MEAN TANGENTIAL FIELD ON A POSITIVE BEVEL: SOLUTION KEY

QUESTION

A reverse-biased junction ends at a flat, inclined mesa sidewall. The depletion layer has thickness W, carries the potential drop V, and stays planar up to the sidewall. The sidewall makes the angle α with the junction plane.

(a) Find the length of the steepest path on the sidewall across the depletion layer.
(b) Find the mean tangential field on this path, and show that it does not depend on how the potential varies inside the layer.
(c) Show that no other path on the sidewall across the layer has a larger mean tangential field.
(d) Express the reduction through the tilt of the sidewall from the vertical, and find the lateral width that a given reduction costs.
(e) For uniform doping and a one-dimensional field, find the local tangential and normal fields at the sidewall.
(f) Evaluate the results for a diamond mesa with a drop of 1000 V and a sidewall angle of 80°.

CONVENTIONS AND PREMISES

Coordinates. The z axis is perpendicular to the junction plane and points from the heavily doped side into the lightly doped side. The junction is the plane z = 0. The x axis lies in the junction plane, is perpendicular to the mesa edge, and points out of the semiconductor. The y axis runs along the edge.

Angle. α is measured inside the lightly doped semiconductor, between the junction plane and the sidewall, with 0 < α ≤ π/2. The sidewall is the plane

x = −z cot α,

and the semiconductor fills x < −z cot α. For α < π/2 the edge moves inward as z grows, so the cross-section shrinks from the heavily doped side towards the lightly doped side. This is the definition of a positive bevel. The case α = π/2 is the vertical sidewall, which serves as the reference.

Premise 1. The field is static, E = −∇φ, and the potential φ is continuous up to and across the sidewall.

Premise 2. The depletion layer is the slab 0 ≤ z ≤ W. Its two boundary planes stay flat up to the sidewall, and each is an equipotential: φ = V at z = 0 and φ = 0 at z = W, with V > 0. V is the whole electrostatic drop across the layer, so it contains both the applied bias and the built-in part.

Premise 3. The sidewall is flat and crosses both boundary planes.

The choice of signs describes an n-type heavily doped side and a p-type lightly doped side under reverse bias. Exchanging the two dopant types reverses every field and leaves all magnitudes unchanged.

SOLUTION (a): LENGTH OF THE SURFACE PATH

The steepest direction on the sidewall lies in the xz plane. Its unit vector, pointing towards increasing z, is

t = (−cos α, 0, sin α).

It lies in the sidewall, because its components satisfy x = −z cot α. Its angle with the inward direction (−1, 0, 0) of the junction plane has the cosine cos α, which agrees with the definition of α.

Let s be the distance along this path from the junction. The points of the path are

x = −s cos α, y = 0, z = s sin α.

The path leaves the depletion layer where z = W. Setting s sin α = W gives the length

ℓ = W / sin α.

The arc-length integral gives the same value. Along the path dx/dz = −cot α, hence

ℓ = ∫₀ᵂ √(1 + cot² α) dz = W √(1 / sin² α) = W / sin α,

where the positive root applies because sin α > 0.

SOLUTION (b): MEAN TANGENTIAL FIELD

The tangential field along the path is the component of E along t:

E_t = E · t = −t · ∇φ = −dφ/ds.

The last step is the chain rule for φ evaluated on the path. The mean over the path is

⟨E_t⟩ = (1/ℓ) ∫₀^ℓ E_t ds = [φ(s = 0) − φ(s = ℓ)] / ℓ.

The point s = 0 lies on the plane z = 0, where φ = V. The point s = ℓ lies on the plane z = W, where φ = 0. Therefore

⟨E_t⟩ = V / ℓ = (V / W) sin α.

In the bulk, a path parallel to z crosses the same drop V over the length W, so its mean field is V/W. The ratio of the two means is

⟨E_t⟩ / (V/W) = sin α.

The reduction is geometric: the same potential drop is spread over a longer path. Since φ is continuous across the sidewall, E_t has the same value just inside and just outside the semiconductor, and the result holds on both sides.

The derivation used the potential at the two end points and no property of the potential between them. A trial potential shows this explicitly. Take

φ = V (1 − z/W)² + k x z (W − z)²,

with an arbitrary constant k. The second term vanishes at z = 0 and at z = W, so Premise 2 is satisfied for every k. Inserting the path and differentiating gives

E_t = 2(V/W) sin α · (1 − s sin α / W) + 2k sin α cos α · s (W − s sin α)(W − 2(s sin α)).

For k > 0 and α < π/2 the second term raises the local field in the first half of the path and lowers it in the second half. It is the derivative of

k sin α cos α · s² (W − s sin α)²,

which is zero at both ends, so its integral over the path vanishes. The first term integrates to V. The mean is again (V/W) sin α, whatever the value of k.

SOLUTION (c): OTHER PATHS ON THE SIDEWALL

Consider first a straight line on the sidewall that makes the angle β with the steepest direction, with |β| < π/2. Its unit vector is

u = t cos β + e_y sin β,

where e_y is the unit vector along the edge. Its z component is sin α cos β. The line crosses the layer after the length

ℓ(β) = W / (sin α cos β),

and the argument of part (b) gives the mean tangential field along it:

V / ℓ(β) = (V / W) sin α cos β.

This is largest at β = 0, the steepest path.

Now take any smooth curve on the sidewall that starts on z = 0 and ends on z = W, with total length L. At each of its points the unit tangent has the form of u with a local angle β, so dz/ds = sin α cos β ≤ sin α. Integration along the curve gives

W = ∫₀ᴸ (dz/ds) ds ≤ L sin α,

hence L ≥ W / sin α. The mean field along the curve is V/L, and therefore

V / L ≤ (V / W) sin α.

The value found in part (b) is the largest mean tangential field of any such path.

SOLUTION (d): TILT, LATERAL WIDTH AND SIGN OF THE BEVEL

Let δ = π/2 − α be the tilt of the sidewall from the vertical. Then sin α = cos δ, and the fractional reduction of the mean field relative to a vertical sidewall is

1 − sin α = 1 − cos δ = 2 sin²(δ/2).

Because sin(δ/2) ≤ δ/2 for δ ≥ 0, the reduction obeys

1 − sin α ≤ δ²/2, with δ in radians.

The reduction has no term linear in δ. Near the vertical, halving the tilt therefore divides the leading term of the reduction by four.

The path also covers a lateral distance, measured in the junction plane:

b = ℓ cos α = W cot α.

If the mean surface field is to be a fraction r of the bulk mean, with 0 < r ≤ 1, the angle follows from sin α = r:

α = arcsin r, b = W √(1 − r²) / r.

For r = 1/2 this gives α = π/6 and b = √3 W. Halving the mean field thus costs a lateral width of √3 times the depletion thickness.

Close to the vertical the mean field hardly changes with the angle, while the lateral width grows steadily as the sidewall is tilted. The curves show the mean tangential field in units of V/W and the lateral width b in units of W, both against α, so they hold for any V and W. The vertical line marks α = π/6, where the mean field is half the bulk mean.

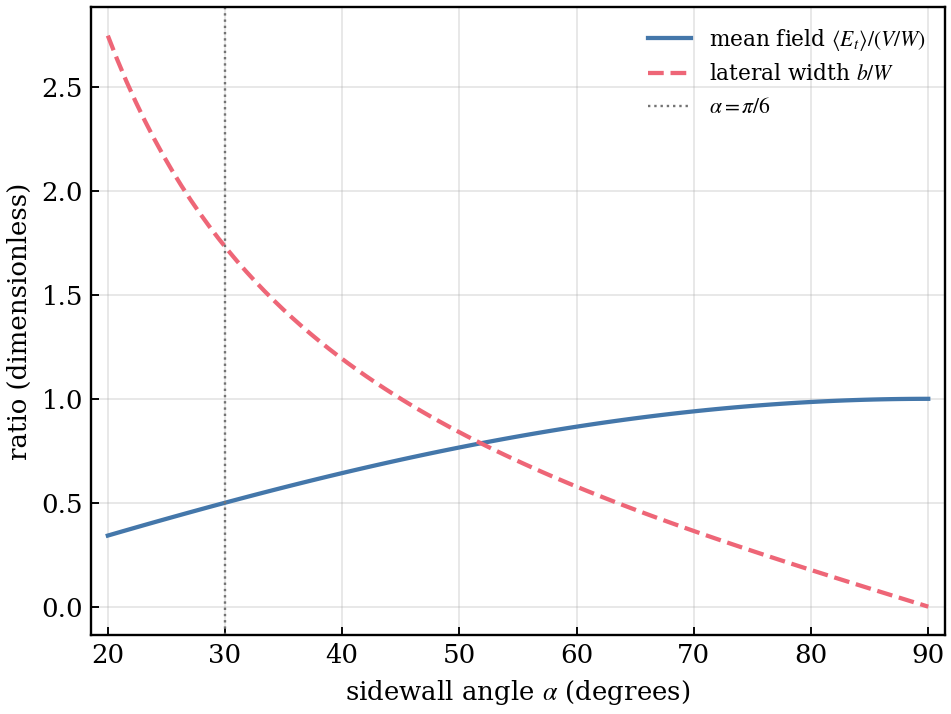

The same geometry can be applied to a sidewall that leans the other way. Its angle, measured inside the lightly doped semiconductor, is π − α. Since sin(π − α) = sin α, the path length and the mean field are unchanged. Under Premises 1 to 3 a positive and a negative bevel of equal inclination have equal mean tangential fields. A difference between their means requires a departure from these premises, such as a bending of the depletion boundaries near the surface.

SOLUTION (e): LOCAL FIELD FOR UNIFORM DOPING

Two further premises are needed to obtain local values.

Premise 4. The depleted region has the uniform charge density −qN, where q is the elementary charge and N the net density of ionised acceptors. Its permittivity is ε = ε_r ε₀. The field vanishes at z = W.

Premise 5. Inside the semiconductor the potential depends on z alone, up to the sidewall.

Gauss's law in one dimension reads dE/dz = −qN/ε. Integrating from z to W, with E(W) = 0, gives

E(z) = (qN/ε)(W − z).

The potential drop is the integral of this field:

V = ∫₀ᵂ E dz = qN W² / (2ε).

Solving for the thickness gives

W = √(2εV / (qN)).

Eliminating qN/ε = 2(V/W²) from the field gives

E(z) = 2(V/W)(1 − z/W).

The field points along z, so its tangential component at the sidewall is E(z) sin α. With z/W = s/ℓ this becomes

E_t(s) = 2(V/W) sin α · (1 − s/ℓ).

The factor 1 − s/ℓ has the mean 1/2, so the mean of E_t is (V/W) sin α, in agreement with part (b). The largest tangential field occurs at the junction, s = 0, and equals 2(V/W) sin α, twice the mean.

The outward unit normal of the sidewall is n = (sin α, 0, cos α), which satisfies n · t = 0. The normal component just inside the semiconductor is

E_n = E(z) cos α.

The total magnitude inside is

√(E_t² + E_n²) = E(z) √(sin² α + cos² α) = E(z).

Under Premise 5 the inclination therefore lowers the tangential component and leaves the magnitude of the internal field at its bulk value. The factor sin α must not be applied to the total field.

Premise 5 also fixes the charge on the sidewall. Gauss's law for a flat box enclosing a small piece of the surface gives

σ = ε_out E_out,n − ε E(z) cos α,

where σ is the surface charge density, ε_out the permittivity outside, and E_out,n the outward normal field just outside. A sidewall with a different charge violates Premise 5. The mean in part (b) still holds in that case as long as Premises 1 to 3 hold, because its derivation did not use Premise 5.

SOLUTION (f): DIAMOND MESA

Data. The total potential drop is V = 1000 V and the sidewall angle is α = 80°. The static dielectric constant of diamond is ε_r = 5.7 (compiled value for 300 K, Ioffe Institute). The model assumes a uniform net ionised acceptor density N = 10¹⁶ cm⁻³ and a drift region of thickness 10 µm between the junction and the top of the mesa. The heavily doped side forms the wider base of the mesa, so the bevel is positive. The sidewall extends from the junction to the top of the mesa.

Depletion thickness. From part (e),

W = √(2 ε_r ε₀ V / (qN)) = 7.94 µm.

This is smaller than the assumed drift thickness, so the layer ends inside the drift region and the sidewall crosses both of its boundaries, as Premise 3 requires.

Surface path. From part (a),

ℓ = W / sin α = 8.06 µm.

The lateral distance covered by the path is W cot α = 1.40 µm.

Mean fields. In the bulk,

V / W = 126.0 V/µm.

On the sidewall,

⟨E_t⟩ = (V / W) sin α = 124.1 V/µm.

The ratio is sin α = 0.9848, a reduction of 1.52 percent. This percentage follows from the angle alone and does not depend on the assumed doping. The two field values do depend on it, through W, and are results of the model.

Peak fields. With Premises 4 and 5, the bulk field at the junction is 2(V/W) = 252.0 V/µm, and the tangential field where the junction meets the sidewall is 2(V/W) sin α = 248.1 V/µm.

Answer: the mean tangential field on the 80° sidewall is 124.1 V/µm, compared with a bulk mean of 126.0 V/µm.